A semiconductor carries current in two ways: by electrons, and by holes, the gaps that missing electrons leave behind. Doping, the adding of chosen foreign atoms, changes the balance. At a fixed temperature, their densities are tied together: double the electrons and the holes are halved. So which crystal conducts worst?

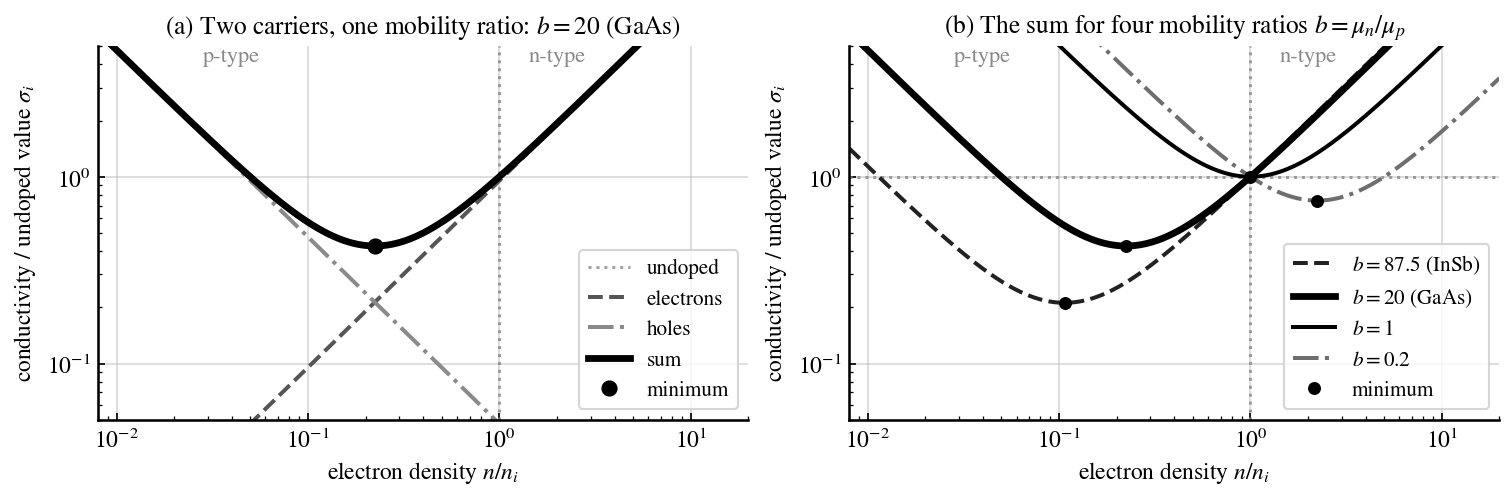

Start with the two thin lines in panel (a), calculated for gallium arsenide with rough room-temperature values. One rises as electrons are added; the other falls as holes disappear. In this simple model, doping leaves each carrier's mobility, its drift speed in a given electric field, unchanged. Electrons are 20 times as mobile as holes.

Now find where the lines cross. Adding 1% more electrons there raises their current by 1% and lowers the holes' equal current by almost exactly as much. To the left, the loss wins; to the right, the gain wins. The thick curve, their sum, must therefore bottom out directly above the crossing, at twice its height. From there to the dotted undoped line, conductivity more than doubles. The worst conductor is a doped crystal, with some fast electrons traded for slow holes.

Panel (b) adds the mobility ratio $b$, electrons to holes. Each curve is measured against its own undoped crystal, so all four meet at one point. Only equal mobilities put the lowest point there; when holes are faster, it moves to the other side.

The dips also hold a hidden speed measurement. Follow the thick curve left until it climbs back to the horizontal dotted line, near 0.05. There the carriers have swapped roles: holes carry what electrons carried in the undoped crystal, and vice versa. That requires an electron density of $1/b$ on this scale, so $b\approx1/0.05=20$. Try the same on the indium antimonide curve, then check the legend.

Reaching the bottom is another matter. For gallium arsenide, it takes a surplus of only eight or nine electron-capturing atoms in a cube 0.1 mm wide, far finer than ordinary doping can manage.